# Spin susceptibility and Wilson ratio of the almost localised Fermi liquid

## Premises

**Student:** A metal can have a large spin susceptibility because its quasiparticles are heavy, or because it is close to ferromagnetism. How can Gutzwiller's theory tell the two apart?

**Lecturer:** By computing the susceptibility $\chi$ and the specific-heat coefficient $\gamma$ from one energy function and dividing one by the other. The mass will cancel in the quotient, and the Landau parameter $F_0^a$ will remain. We start from the Hubbard model on $L$ equivalent sites, with $L\to\infty$:

$$H=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}\,\hat n_{\mathbf k\sigma}+U\sum_i \hat n_{i\uparrow}\hat n_{i\downarrow}-\mu_B B\sum_i(\hat n_{i\uparrow}-\hat n_{i\downarrow}).$$

The repulsion is $U\ge0$. The field $B$ couples to the spin, each electron carries one Bohr magneton $\mu_B$, and $\uparrow$ labels a moment along the field. Energies, $\chi$ and $\gamma$ are counted per site. There are four premises.

1. **Band.** There is one electron per site. The density of states $N(\varepsilon)$, per site and per spin, is normalised to one and is even in $\varepsilon$. It is smooth and nonzero at $\varepsilon=0$.
2. **Trial state.** We use $|\Psi\rangle=\prod_i[1-(1-\eta)\hat n_{i\uparrow}\hat n_{i\downarrow}]\,|\Phi\rangle$ with $0\le\eta\le1$. Here $|\Phi\rangle$ is a Slater determinant of Bloch states of definite spin, so the state is spatially uniform.
3. **Gutzwiller approximation.** The hopping energy in $|\Psi\rangle$ is that in $|\Phi\rangle$, rescaled by one factor for each of the two sites of a hop. That factor is the ratio of the site's transfer amplitudes in $|\Psi\rangle$ and in $|\Phi\rangle$. A transfer amplitude is the sum of $\sqrt{P_{\rm initial}P_{\rm final}}$ over the local transitions that remove or add the electron, where the $P$ are the probabilities of the site's configurations.
4. **Fermi liquid.** Low-lying excited states follow from changing the occupations $n_{\mathbf k\sigma}$ in $|\Phi\rangle$. Their energy is given by the same rule, and their entropy is that of fermions with these occupations.

**Student:** The third one looks like the whole difficulty of the problem, assumed away.

**Lecturer:** It is a premise, and our results are results of the model together with that rule. It treats a site as though it were in a local superposition with amplitudes $\sqrt P$, whatever its neighbours do. The rest follows by algebra.

## The hopping factor

**Student:** Then show me the probabilities. A site has four configurations, and you have one variational parameter.

**Lecturer:** The other three are fixed by constraints. Define the spin polarisation $s=n_\uparrow-n_\downarrow$, so that the mean occupations are $n_\uparrow=(1+s)/2$ and $n_\downarrow=(1-s)/2$. The correlating factor in $|\Psi\rangle$ conserves the number of electrons of each spin, so $s$ is the same in $|\Psi\rangle$ and $|\Phi\rangle$. Let $d$ be the probability of double occupation. The prescribed occupations and the normalisation then give

$$P_2=d,\qquad P_\uparrow=n_\uparrow-d,\qquad P_\downarrow=n_\downarrow-d,\qquad P_0=d.$$

We use $d$ as the variational parameter in place of $\eta$. It runs from $0$ at $\eta=0$ to $n_\uparrow n_\downarrow=(1-s^2)/4$ at $\eta=1$, where the two spin species are independent.

An up electron leaves a site through the transition from $\uparrow$ to empty, or through the transition from doubly occupied to $\downarrow$. The transfer amplitude is therefore

$$a=\sqrt{P_\uparrow P_0}+\sqrt{P_2P_\downarrow}=\sqrt d\left(\sqrt{n_\uparrow-d}+\sqrt{n_\downarrow-d}\right).$$

Adding the electron reverses these transitions and gives the same sum. In the determinant we have $d=n_\uparrow n_\downarrow$, hence $P_\uparrow=n_\uparrow^2$ and $P_\downarrow=n_\downarrow^2$, and the amplitude becomes $a_0=\sqrt{n_\uparrow n_\downarrow}$.

**Student:** In a polarised state the majority and minority electrons should have different factors.

**Lecturer:** Exchange the spin labels in $a$: it does not change. The reason is that $P_0=P_2$ at half filling. Both spins thus share the factor $q=(a/a_0)^2$. To square the bracket, use $P_\uparrow+P_\downarrow=1-2d$ and $4P_\uparrow P_\downarrow=(1-2d)^2-s^2$:

$$q(d,s)=\frac{4d}{1-s^2}\left[1-2d+\sqrt{(1-2d)^2-s^2}\right].\tag{1}$$

At $d=(1-s^2)/4$ this gives $q=1$, as it must for the uncorrelated state.

An even density of states has zero mean energy, so the band term of $H$ has no on-site part. All of it is hopping, and all of it is multiplied by $q$. The energy per site is

$$E(d,s)=q(d,s)\,e(s)+Ud-\mu_BBs,\tag{2}$$

where $e(s)$ is the band energy of the determinant.

## The band energy of a polarised Fermi sea

**Student:** And $e(s)$ depends on the whole shape of the band?

**Lecturer:** To second order in $s$ it depends on two numbers. At $s=0$ the symmetry puts the Fermi level at zero, and the two spins together give

$$e_0=2\int_{-\infty}^0\varepsilon N(\varepsilon)\,d\varepsilon<0 .$$

For $s\neq0$ the lowest band energy is reached by filling up states to a level $+\zeta$ and down states to $-\zeta$. Because $N$ is even, this keeps the band half filled. The electrons removed below zero and those added above zero contribute equally, so

$$s=2\int_0^\zeta N\,d\varepsilon=2N(0)\zeta+O(\zeta^3),$$

$$e(s)-e_0=2\int_0^\zeta\varepsilon N\,d\varepsilon=N(0)\zeta^2+O(\zeta^4).$$

Eliminating $\zeta$ gives

$$e(s)=-|e_0|+\frac{s^2}{4N(0)}+O(s^4).\tag{3}$$

We define $\chi=\mu_B\,\partial s/\partial B$ at $B\to0$ and zero temperature. For $U=0$, minimising $s^2/4N(0)-\mu_BBs$ gives $s=2N(0)\mu_BB$, and so

$$\chi_0=2\mu_B^2N(0).$$

## The Brinkman–Rice transition and the mass

**Lecturer:** Now put $s=0$ and $B=0$. Equation (1) reduces to $q=8d(1-2d)$. Introduce

$$U_c=8|e_0|,\qquad I=U/U_c .$$

The energy (2) is then a quadratic in $d$, and we complete the square:

$$E(d,0)=-8|e_0|\,d(1-2d)+8|e_0|Id=-|e_0|(1-I)^2+16|e_0|\left(d-\frac{1-I}{4}\right)^2.\tag{4}$$

For $0\le I<1$ the minimum has

$$d_0=\frac{1-I}{4},\qquad q_0=1-I^2,\qquad E_0=-|e_0|(1-I)^2.\tag{5}$$

For $I\ge1$ it lies at the boundary $d=0$, where $q=0$ and the hopping energy vanishes. This is the Brinkman–Rice transition. The almost localised liquid is the metal just below it.

**Student:** You have a factor in a ground-state energy. Why should I call it an inverse mass?

**Lecturer:** That step uses the fourth premise. Change the occupations by $\delta n_{\mathbf k\sigma}$, keeping the electron number and $s=0$ fixed. The optimal $d$ shifts, but $E$ is stationary in $d$, so the shift drops out at first order:

$$\delta E=\frac1L\sum_{\mathbf k\sigma}q_0\,\varepsilon_{\mathbf k}\,\delta n_{\mathbf k\sigma}.$$

Measured from the Fermi level, the quasiparticle energy is $\varepsilon^*_{\mathbf k}=q_0\varepsilon_{\mathbf k}$. Every Fermi velocity is reduced by $q_0$, and the quasiparticle density of states per spin is $N^*(0)=N(0)/q_0$. With $m$ the band mass, this defines

$$\frac{m^*}{m}=\frac{N^*(0)}{N(0)}=\frac1{1-I^2}.\tag{6}$$

For the entropy at low temperature $T$, write $x=\varepsilon^*/k_BT$ and $f=1/(e^x+1)$. To leading order in $T$,

$$S=-2N^*(0)k_B^2T\int_{-\infty}^{\infty}\left[f\ln f+(1-f)\ln(1-f)\right]dx=\frac{2\pi^2}{3}k_B^2N^*(0)\,T .$$

Thermal excitation changes the band energy, and with it $d$ and $q$, at order $T^2$, which leaves this linear term as it is. The specific heat $T\,\partial S/\partial T=\gamma T$ therefore has

$$\gamma=\gamma_0\,\frac{m^*}{m},\qquad \gamma_0=\frac{2\pi^2}{3}k_B^2N(0).\tag{7}$$

## The cost of a small polarisation

**Student:** Then I can guess the rest. The band is narrowed by $q_0$, so the Pauli susceptibility grows by $1/q_0$, just as $\gamma$ does.

**Lecturer:** That would hold if $q$ were independent of $s$, and equation (1) says otherwise. Expand its two $s$-dependent pieces:

$$\sqrt{(1-2d)^2-s^2}=(1-2d)-\frac{s^2}{2(1-2d)}+O(s^4),\qquad \frac1{1-s^2}=1+s^2+O(s^4).$$

Their combination is

$$q(d,s)=8d(1-2d)\left\{1+s^2\left[1-\frac1{4(1-2d)^2}\right]\right\}+O(s^4).$$

At $d=d_0$ we have $2(1-2d_0)=1+I$, so

$$q(d_0,s)=q_0\left[1+A\,s^2\right]+O(s^4),\qquad A=1-\frac1{(1+I)^2}.\tag{8}$$

For $I>0$ the coefficient $A$ is positive: with $d$ held at $d_0$, a small polarisation makes hopping less suppressed. Since the band energy is negative, this lowers the total energy and favours the polarisation.

**Student:** You set $d=d_0$, but the field must change the double occupation as well. A fully polarised band has none at all.

**Lecturer:** It does change, and we can find the order at which that matters. At $B=0$ the energy is even in $s$. Call its $s^2$ coefficient $C(d)$, put $\delta=d-d_0$, and use (4):

$$E=E_0+16|e_0|\,\delta^2+s^2\left[C(d_0)+C'(d_0)\,\delta+\dots\right]+O(s^4).$$

The minimum lies at $\delta=-C'(d_0)s^2/(32|e_0|)$. The relaxation lowers the energy by $C'(d_0)^2s^4/(64|e_0|)$. That is of fourth order in $s$, whereas the linear susceptibility is fixed by the second order. We may therefore keep $d=d_0$, provided that we take $B\to0$ at fixed $I<1$.

Now multiply (3) by (8) and insert the product in (2):

$$E(s)=E_0+\frac{q_0\,s^2}{4N(0)}-q_0|e_0|A\,s^2-\mu_BBs+O(s^4).\tag{9}$$

The two quadratic terms combine into $q_0(1-pA)s^2/4N(0)$, where

$$p=4N(0)|e_0|.$$

Stretching the band by any factor multiplies $|e_0|$ by that factor and divides $N(0)$ by it. Hence $p$ is a pure number that measures the shape of the band and is independent of its width.

If $1-pA>0$, the energy (9) has a minimum at

$$s=\frac{2N(0)\mu_BB}{q_0(1-pA)},$$

and the susceptibility is

$$\chi=\chi_0\,\frac{m^*/m}{1-pA}.\tag{10}$$

## The Landau parameter

**Student:** Now you will rename $-pA$ as $F_0^a$. But the Landau parameter has its own definition, through the interaction between quasiparticles.

**Lecturer:** Then we apply that definition. With $\sigma=\pm1$, Landau's expansion of the energy per site is

$$\delta E=\frac1L\sum_{\mathbf k\sigma}\varepsilon^*_{\mathbf k}\,\delta n_{\mathbf k\sigma}+\frac1{2L^2}\sum_{\mathbf k\sigma,\mathbf k'\sigma'}\left(f^s_{\mathbf k\mathbf k'}+\sigma\sigma'f^a_{\mathbf k\mathbf k'}\right)\delta n_{\mathbf k\sigma}\,\delta n_{\mathbf k'\sigma'} .$$

Let $f_0^a$ be the average of $f^a_{\mathbf k\mathbf k'}$ over the Fermi surface, weighted with the density of states. Our convention is $F_0^a=2N^*(0)f_0^a$, in which $2N^*(0)$ counts both spins.

Polarising the liquid displaces the two Fermi surfaces by opposite amounts. The part with $f^s$ then cancels in the spin sum at order $s^2$, and the part with $f^a$ gives $f_0^as^2/2$. The first sum is $q_0[e(s)-e_0]$. Thus

$$\delta E=\frac{s^2}{4N^*(0)}+\frac12f_0^as^2=\frac{1+F_0^a}{4N^*(0)}\,s^2 .$$

The first term here is the first quadratic term of (9). Matching the second gives $f_0^a=-2q_0|e_0|A$. On multiplying by $2N^*(0)=2N(0)/q_0$, the factor $q_0$ cancels:

$$\boxed{F_0^a=-p\left[1-\frac1{(1+I)^2}\right],\qquad \chi=\chi_0\,\frac{m^*/m}{1+F_0^a}}\tag{11}$$

As $I\to1$, the interaction $f_0^a$ vanishes in proportion to $q_0$ while the density of states diverges as $1/q_0$. Their product stays finite, and $F_0^a$ tends to $-3p/4$.

## The Wilson ratio

**Lecturer:** Define the Wilson ratio so that it equals one for $U=0$:

$$R_W=\frac{\pi^2k_B^2}{3\mu_B^2}\,\frac{\chi}{\gamma}=\frac{\chi/\chi_0}{\gamma/\gamma_0}.$$

The mass cancels between (7) and (11), leaving

$$\boxed{R_W=\frac1{1+F_0^a},\qquad \lim_{I\to1}R_W=\frac1{1-3p/4}\quad\text{for }p<\frac43}\tag{12}$$

Because $A$ rises monotonically from $0$ to $3/4$, the ratio rises monotonically from one to this limit. Near the transition $q_0$ behaves as $2(1-I)$, so both $\chi$ and $\gamma$ diverge as $1/(1-I)$.

**Student:** Why the restriction on $p$? Nothing in your premises keeps it below $4/3$.

**Lecturer:** It is a further condition on the band. For $p>4/3$ the stiffness $1+F_0^a$ reaches zero when $(1+I)^2=p/(p-1)$, that is, at

$$I_F=\sqrt{\frac{p}{p-1}}-1<1 .$$

Beyond $I_F$ the unpolarised state is unstable against a uniform polarisation. As $I$ approaches $I_F$ along the unpolarised solution, $\chi$ diverges while $\gamma$ stays finite, so $R_W$ diverges. For $p=4/3$ this point coincides with $I=1$, and the ratio again has no finite limit.

That answers your opening question. On approaching the ferromagnetic instability the Wilson ratio grows without bound. On approaching localisation with $p<4/3$, the susceptibility and the specific-heat coefficient diverge together and their ratio saturates.

**Student:** Give me a band that satisfies the condition.

**Lecturer:** Take a rectangular band of full width $W$, with $N=1/W$ for $|\varepsilon|<W/2$. Then

$$e_0=\frac2W\int_{-W/2}^0\varepsilon\,d\varepsilon=-\frac W4,\qquad U_c=2W,\qquad p=1 .$$

Now $1+F_0^a=1/(1+I)^2$, and the results become

$$R_W=(1+I)^2,\qquad \frac{\chi}{\chi_0}=\frac{1+I}{1-I}.\tag{13}$$

The Wilson ratio saturates at $4$.

**Student:** Is that $4$ a property of the transition, or of your rectangle?

**Lecturer:** Of the rectangle, through its value of $p$. A semi-elliptic band of half-width $D$ has $N=2\sqrt{D^2-\varepsilon^2}/(\pi D^2)$. It gives $N(0)=2/(\pi D)$ and $e_0=-4D/(3\pi)$, so $p=32/(3\pi^2)$, which is 1.081. This is also below $4/3$, but the limit is $1/(1-8/\pi^2)$, or 5.28.

The inverse Wilson ratio $1/R_W=1+F_0^a$ is plotted against $I$ for four values of the band-shape number $p$. For the rectangle and the semi-ellipse it stays positive all the way to localisation, ending at $1/4$ and 0.189 respectively, while for $p=4/3$ it reaches zero just at $I=1$. For $p=2$ it crosses zero already at $I_F$ = 0.414, where $R_W$ diverges; beyond that point the negative values mean that the unpolarised state is unstable.

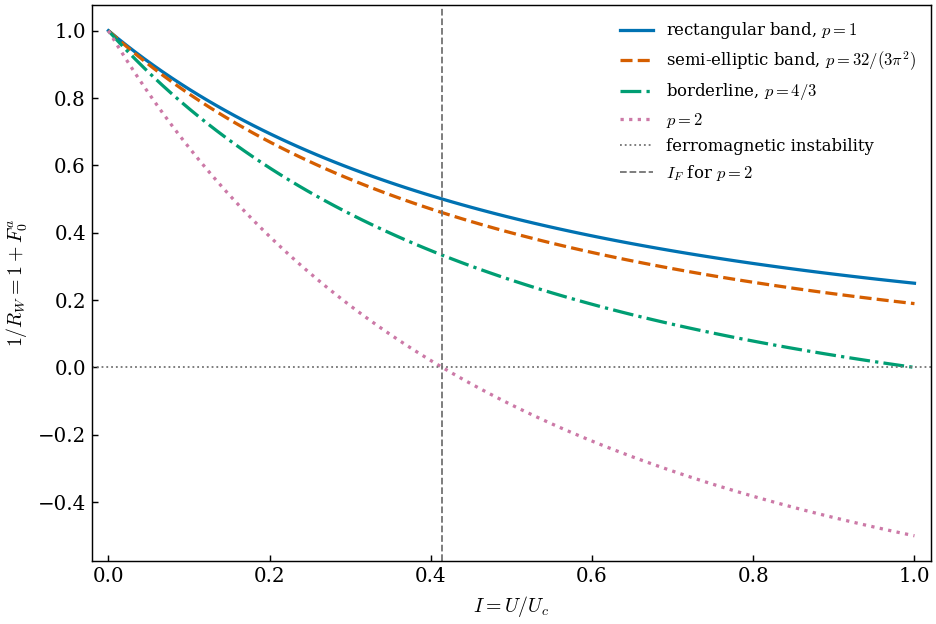

## Comparison with the Stoner criterion

**Student:** I still distrust the stability. The Stoner criterion makes the metal ferromagnetic at $N(0)U=1$. For your rectangle that is $U=W$, halfway to $U_c$.

**Lecturer:** That criterion follows from (2) if you forbid the correlation by fixing $\eta=1$. Then $q=1$ and $d=(1-s^2)/4$, and at zero field

$$E=e_0+\frac U4+\frac{1-N(0)U}{4N(0)}\,s^2+O(s^4).$$

In that restricted family the electrons have to polarise in order to lower $d$. With $\eta$ free they can lower it at $s=0$.

The two calculations agree at weak coupling. For small $I$ we have $A=2I+O(I^2)$, and the definitions give $2pI=N(0)U$. Therefore $F_0^a=-N(0)U$ to first order in $U$. At larger coupling the Stoner term $2pI$ keeps growing linearly, whereas $pA$ stays below $3p/4$.

**Student:** A positive curvature at $s=0$ shows local stability. A strongly polarised state might still lie lower.

**Lecturer:** For the rectangle we can settle that. Its density of states is constant, so (3) has no higher terms and $e(s)=-|e_0|(1-s^2)$. This cancels the denominator of (1), and at zero field

$$E(d,s)=-4|e_0|\,d\left[1-2d+\sqrt{(1-2d)^2-s^2}\right]+Ud .$$

At any fixed $d>0$ this increases with $s^2$. At $d=0$ it is zero for every $s$, which lies above $E_0$ when $I<1$. The unpolarised state is thus the lowest of all the uniform trial states for this band.

Equations (11) and (12) rest on the four premises, on $0\le I<1$ and $1+F_0^a>0$, and on taking the limits of weak field and low temperature at fixed $I$.

## A numerical illustration

**Student:** Suppose I want to set susceptibility against specific heat for an oxide metal such as metallic V₂O₃. What does the calculation look like?

**Lecturer:** Take a model of such a metal, with one half-filled orbital per metal site and a rectangular band. Assume a width $W$ of 2.0 eV, and compare two assumed repulsions, 3.6 eV and 3.9 eV. The numbers that follow belong to this model and are not data for V₂O₃.

The critical repulsion is $U_c=2W$, or 4 eV. We quote results per mole of metal sites: $N_A\gamma$ for the specific-heat coefficient and $\mu_0N_A\chi$ for the SI molar susceptibility, with $N_A$ the Avogadro constant and $\mu_0$ the vacuum permeability. Without interaction they are 2.36 mJ/(mol K²) and 4.06 × 10⁻¹⁰ m³/mol. Equations (5), (6), (7), (11) and (12) then give:

| Quantity | $U$ = 3.6 eV | $U$ = 3.9 eV |
|---|---|---|
| $I$ | 0.900 | 0.975 |
| $d_0$ | 0.0250 | 0.00625 |
| $m^*/m$ | 5.26 | 20.3 |
| $F_0^a$ | −0.723 | −0.744 |
| $\chi/\chi_0$ | 19 | 79 |
| $N_A\gamma$ in mJ/(mol K²) | 12.4 | 47.7 |
| $\mu_0N_A\chi$ in m³/mol | 7.72 × 10⁻⁹ | 3.21 × 10⁻⁸ |
| $R_W$ | 3.61 | 3.90 |

**Student:** The susceptibility grows by a factor of 4.16 between the columns. Taken alone, that could be read as an approach to ferromagnetism.

**Lecturer:** The specific-heat coefficient grows by a factor of 3.85 over the same step, so the Wilson ratio rises by just 8.1 percent. Eliminating $I$ between (6) and (13) puts both columns on one curve of susceptibility against specific heat:

$$\frac{\chi}{\chi_0}=\frac{\gamma}{\gamma_0}\left(1+\sqrt{1-\frac{\gamma_0}{\gamma}}\right)^2 .$$

For large $\gamma/\gamma_0$ its slope tends to $4$. In the second column the susceptibility is enhanced by a factor of 79, of which the mass supplies a factor of 20.3 and the spin interaction a factor of 3.90. As $U$ rises further towards $U_c$, the first factor diverges and the second stays below $4$.